\section*{The U-shaped kick-out profile in a wafer diffused from both faces}

Gold enters a silicon wafer through both faces. Interstitial gold spreads quickly and then takes lattice sites by pushing silicon atoms out. The goal is the substitutional gold concentration $C(x,t)$ between the faces at $x=\pm d/2$, with $x$ measured from the mid-plane. At each stop, write down your own next step before reading on.

\subsection*{1. Premises and notation}

The kick-out reaction is
\begin{equation}
\mathrm{Au_i} \rightleftharpoons \mathrm{Au_s} + \mathrm{I},
\end{equation}
where $\mathrm{I}$ is a silicon self-interstitial. Let $C_i$, $C$ and $C_I$ be the concentrations of interstitial gold, substitutional gold and self-interstitials. Their equilibrium values during the anneal are $C_i^*$, $C_s^*$ and $C_I^*$. The premises are:
\begin{enumerate}
\item The reaction is in local equilibrium, with a mass-action constant that does not depend on position.
\item Interstitial gold is supplied so quickly that $C_i=C_i^*$ throughout the wafer.
\item Substitutional gold is immobile. Self-interstitials diffuse with constant diffusivity $D_I$.
\item Self-interstitials disappear at the two faces, where $C_I=C_I^*$. The bulk has no sinks for them, and vacancies take no part.
\item Self-interstitials are much rarer than substitutional gold: $C_I\ll C$.
\item The interior is far from saturation: $C\ll C_s^*$ near the mid-plane.
\end{enumerate}

\subsection*{2. From the reaction to a diffusion equation}

\textbf{Stop and predict.} If substitutional gold is scarce, is the self-interstitial concentration above or below equilibrium?

Mass action states that $C\,C_I/C_i$ equals its equilibrium value $C_s^*C_I^*/C_i^*$. With $C_i=C_i^*$ this becomes
\begin{equation}
C_I=\frac{K}{C},\qquad K=C_s^*C_I^*. \label{eq:mass}
\end{equation}
Hence $C_I/C_I^*=C_s^*/C$. Where gold is scarce, self-interstitials are supersaturated.

Each new substitutional gold atom releases one self-interstitial. The release rate per volume is therefore $\partial C/\partial t$, and the balance of self-interstitials is
\begin{equation}
\frac{\partial C_I}{\partial t}=D_I\frac{\partial^2C_I}{\partial x^2}+\frac{\partial C}{\partial t}. \label{eq:balance}
\end{equation}
From Eq.~\eqref{eq:mass},
\begin{equation}
\frac{\partial C_I}{\partial t}=-\frac{K}{C^2}\frac{\partial C}{\partial t},\qquad
\frac{\partial C_I}{\partial x}=-\frac{K}{C^2}\frac{\partial C}{\partial x}.
\end{equation}
Inserting both derivatives in Eq.~\eqref{eq:balance} gives
\begin{equation}
\left(1+\frac{K}{C^2}\right)\frac{\partial C}{\partial t}
=\frac{\partial}{\partial x}\left(\frac{D_IK}{C^2}\frac{\partial C}{\partial x}\right). \label{eq:full}
\end{equation}
The term $K/C^2$ in the first bracket equals $C_I/C$, which premise 5 allows us to drop. Define
\begin{equation}
D^*=\frac{D_IC_I^*}{C_s^*}. \label{eq:Dstar}
\end{equation}
Then $D_IK=D^*C_s^{*2}$, and
\begin{equation}
\frac{\partial C}{\partial t}=\frac{\partial}{\partial x}\left[D^*\left(\frac{C_s^*}{C}\right)^2\frac{\partial C}{\partial x}\right]. \label{eq:reduced}
\end{equation}
The effective diffusivity rises as the gold concentration falls. What moves is the self-interstitial; its departure lets gold remain on lattice sites.

\subsection*{3. Conditions at the faces and at the start}

\textbf{Stop and predict.} The faces have $C=C_s^*$. What simpler condition can replace this while the interior is far from saturation?

By premise 6, the interior value of $C_I$ is far above $C_I^*$. We therefore replace the face value $C_I=C_I^*$ by $C_I=0$, keeping $D_IK$ fixed in the equation. Through Eq.~\eqref{eq:mass} this means
\begin{equation}
C\to\infty\quad\text{as}\quad |x|\to d/2. \label{eq:faces}
\end{equation}
For the initial state of the reduced problem we take $C\to0$ at every interior point as $t\to0$. We also take these conditions to select one positive solution.

\subsection*{4. Why the profile keeps its shape}

\textbf{Stop and predict.} The conditions now contain only zero and infinity. How might the solution depend on time?

Suppose $C(x,t)$ solves Eq.~\eqref{eq:reduced}. For any constant $a>0$, form
\begin{equation}
\widetilde C(x,t)=a\,C(x,t/a^2).
\end{equation}
Its time derivative carries a factor $a/a^2=1/a$. On the right of Eq.~\eqref{eq:reduced}, the factor is $a^{-2}a=1/a$. Thus $\widetilde C$ is also a solution, with the same zero initial value and the same infinite face values. Since one solution is selected, $\widetilde C=C$. Setting $a=\sqrt{t/t_0}$, with $t_0$ any fixed time, gives
\begin{equation}
C(x,t)=\sqrt{\frac{t}{t_0}}\,C(x,t_0).
\end{equation}
The profile is a fixed shape multiplied by a growing amplitude:
\begin{equation}
C(x,t)=C_m(t)f(x),\qquad f(0)=1,\qquad C_m\propto\sqrt t. \label{eq:product}
\end{equation}
Reflection in the mid-plane preserves the equation and all conditions, so $f$ is even and $f'(0)=0$.

\subsection*{5. Solving for the shape}

Insert Eq.~\eqref{eq:product} in Eq.~\eqref{eq:reduced} and multiply by $C_m/(D^*C_s^{*2})$:
\begin{equation}
\lambda f=\left(\frac{f'}{f^2}\right)',\qquad
\lambda=\frac{C_m}{D^*C_s^{*2}}\frac{dC_m}{dt}. \label{eq:lambda}
\end{equation}
Because $C_m\propto\sqrt t$, $\lambda$ is a positive constant.

\textbf{Stop and predict.} Which change of variable removes the factor $1/f^2$?

Use $w=1/f$, which is the self-interstitial concentration divided by its mid-plane value. Since $w'=-f'/f^2$,
\begin{equation}
w''=-\frac{\lambda}{w},\qquad w(0)=1,\quad w'(0)=0,\quad w(\pm d/2)=0. \label{eq:w}
\end{equation}
Multiply by $w'$ and integrate from the mid-plane:
\begin{equation}
\frac{w'^2}{2}=-\lambda\ln w. \label{eq:first}
\end{equation}
Both integration constants vanish because $w'(0)=0$ and $\ln w(0)=0$. For $x>0$, $w''<0$ makes $w'$ negative, so we take the negative root. Now write
\begin{equation}
w=e^{-s^2},\qquad s=\sqrt{\ln f}=\sqrt{\ln(C/C_m)}\geq0.
\end{equation}
The negative root of Eq.~\eqref{eq:first} becomes
\begin{equation}
-2s\,e^{-s^2}\frac{ds}{dx}=-\sqrt{2\lambda}\,s.
\end{equation}
For $x>0$ we have $s>0$ and may divide by $-2s$:
\begin{equation}
e^{-s^2}\frac{ds}{dx}=\sqrt{\frac{\lambda}{2}}.
\end{equation}
With the convention $\operatorname{erf}(s)=(2/\sqrt\pi)\int_0^s e^{-y^2}\,dy$, integration from $x=0$, where $s=0$, yields
\begin{equation}
\frac{\sqrt\pi}{2}\operatorname{erf}(s)=\sqrt{\frac{\lambda}{2}}\,x. \label{eq:erf}
\end{equation}

\textbf{Stop and predict.} Which condition has not yet been used, and what does it fix?

At the face $x=d/2$, $w=0$, so $s\to\infty$ and $\operatorname{erf}(s)\to1$. Therefore
\begin{equation}
\frac{\sqrt\pi}{2}=\sqrt{\frac{\lambda}{2}}\,\frac d2
\quad\Longrightarrow\quad
\lambda=\frac{2\pi}{d^2}. \label{eq:eigen}
\end{equation}
Substitution in Eq.~\eqref{eq:erf}, together with evenness, gives the shape:
\begin{equation}
\boxed{\operatorname{erf}\!\left(\sqrt{\ln\frac{C}{C_m}}\right)=\frac{2|x|}{d}}. \label{eq:shape}
\end{equation}
The right side grows from the mid-plane towards either face, and so does $C$. This is the U shape.

\subsection*{6. Solving for the amplitude}

Equations~\eqref{eq:lambda} and~\eqref{eq:eigen} give
\begin{equation}
\frac{d(C_m^2)}{dt}=2\lambda D^*C_s^{*2}=\frac{4\pi D^*C_s^{*2}}{d^2}.
\end{equation}
Integration from $C_m(0)=0$ and the positive square root give
\begin{equation}
\boxed{C_m=\frac{2C_s^*}{d}\sqrt{\pi D^*t}}. \label{eq:amplitude}
\end{equation}

\subsection*{7. A conservation check}

\textbf{Stop and predict.} Between two fixed planes, what must balance the growth in gold content?

Take planes at $x=\pm X$ inside the wafer, and let $\sigma=s(X)$. Equation~\eqref{eq:shape} gives $dx=(d/\sqrt\pi)e^{-s^2}ds$ for $x>0$, while $C=C_me^{s^2}$. The gold content per area between the planes is
\begin{equation}
N=2\int_0^X C\,dx=\frac{2d}{\sqrt\pi}C_m\sigma. \label{eq:content}
\end{equation}
The planes are fixed, so $\sigma$ is constant in time. Using the growth rate of $C_m^2$,
\begin{equation}
\frac{dN}{dt}=\frac{4\sqrt\pi\,D^*C_s^{*2}\sigma}{d\,C_m}.
\end{equation}
The self-interstitial concentration is $(K/C_m)w$, and $w'(X)=-2\sqrt\pi\,\sigma/d$. The outflow through both planes is
\begin{equation}
2D_I\frac{K}{C_m}\frac{2\sqrt\pi\,\sigma}{d}
=\frac{4\sqrt\pi\,D^*C_s^{*2}\sigma}{d\,C_m}.
\end{equation}
The two rates agree: one self-interstitial leaves the region for each gold atom added to its lattice sites.

\subsection*{8. The time window}

Premises 5 and 6 can now be expressed as times. The ratio $C_I/C=K/C^2$ is largest at the mid-plane, where $C$ is smallest. Equations~\eqref{eq:Dstar} and~\eqref{eq:amplitude} give
\begin{equation}
\frac{K}{C_m^2}=\frac{t_I}{t},\qquad t_I=\frac{d^2}{4\pi D_I}.
\end{equation}
Likewise,
\begin{equation}
\frac{C_m}{C_s^*}=\sqrt{\frac{t}{t_s}},\qquad t_s=\frac{d^2}{4\pi D^*}.
\end{equation}
The premises therefore require $t_I\ll t\ll t_s$.

\subsection*{9. Numerical illustration}

Consider a model of gold in a silicon wafer of thickness 300 $\mu$m, annealed at 1000 $^\circ$C for 3600 s. The temperature enters through three assumed parameters:
\begin{itemize}
\item $D_I$ = 10⁻⁵ cm$^2$/s (assumed),
\item $C_I^*$ = 3 × 10¹¹ cm$^{-3}$ (assumed),
\item $C_s^*$ = 10¹⁶ cm$^{-3}$ (assumed).
\end{itemize}
The results belong to this model. Equation~\eqref{eq:Dstar} gives $D^*$ = 3.00 × 10⁻¹⁰ cm$^2$/s. The limiting times are $t_I$ = 7.16 s and $t_s$ = 2.39 × 10⁵ s, so the anneal lies between them.

\textbf{Stop and predict.} If the anneal lasted four times as long, by what factor would the mid-plane concentration grow?

Equation~\eqref{eq:amplitude} gives a factor of 2. For the stated anneal it gives $C_m$ = 1.23 × 10¹⁵ cm$^{-3}$, or 0.123 of $C_s^*$. The ratio $C_I/C$ at the mid-plane is 0.00199.

To find the concentration at a chosen depth, solve Eq.~\eqref{eq:shape} for $s$ and use $C=C_me^{s^2}$:

\begin{center}
\begin{tabular}{ccc}
$|x|$ ($\mu$m) & $s$ & $C$ (cm$^{-3}$) \\
\hline
0 & 0 & 1.23 × 10¹⁵ \\
75 & 0.477 & 1.54 × 10¹⁵ \\
120 & 0.906 & 2.79 × 10¹⁵
\end{tabular}
\end{center}

The infinite face value also marks where the formula must stop. Setting $C=C_s^*$ in Eq.~\eqref{eq:shape} shows that the calculated concentration exceeds $C_s^*$ within a distance
\begin{equation}
\delta=\frac d2\left[1-\operatorname{erf}\!\left(\sqrt{\ln\frac{C_s^*}{C_m}}\right)\right]
\end{equation}
of each face. Here $\delta$ = 6.08 $\mu$m. The tabulated points lie deeper than this layer, and their concentrations trace one half of the U; the other half follows by reflection.

The plot below shows the whole profile from Eq.~\eqref{eq:shape} after 900 s, 3600 s and 14400 s, with the wafer thickness and the three assumed parameters held at the values above. On the logarithmic scale the curves are the same U, shifted upwards by equal steps, because each fourfold increase in time doubles $C$ at every depth. The horizontal line marks $C_s^*$; where a curve rises above it, near the faces, the formula no longer applies, and this layer widens with time.

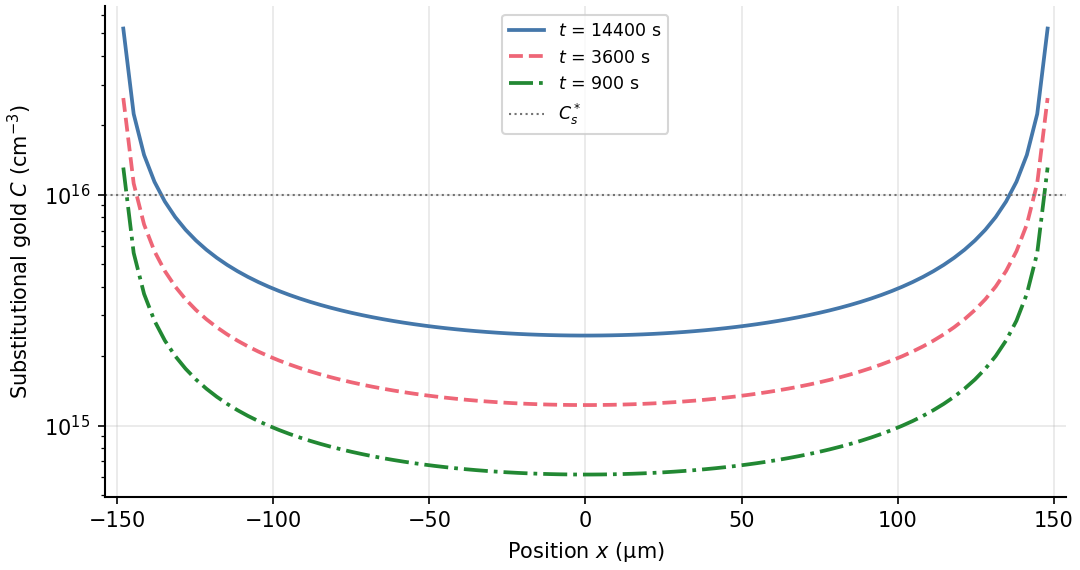

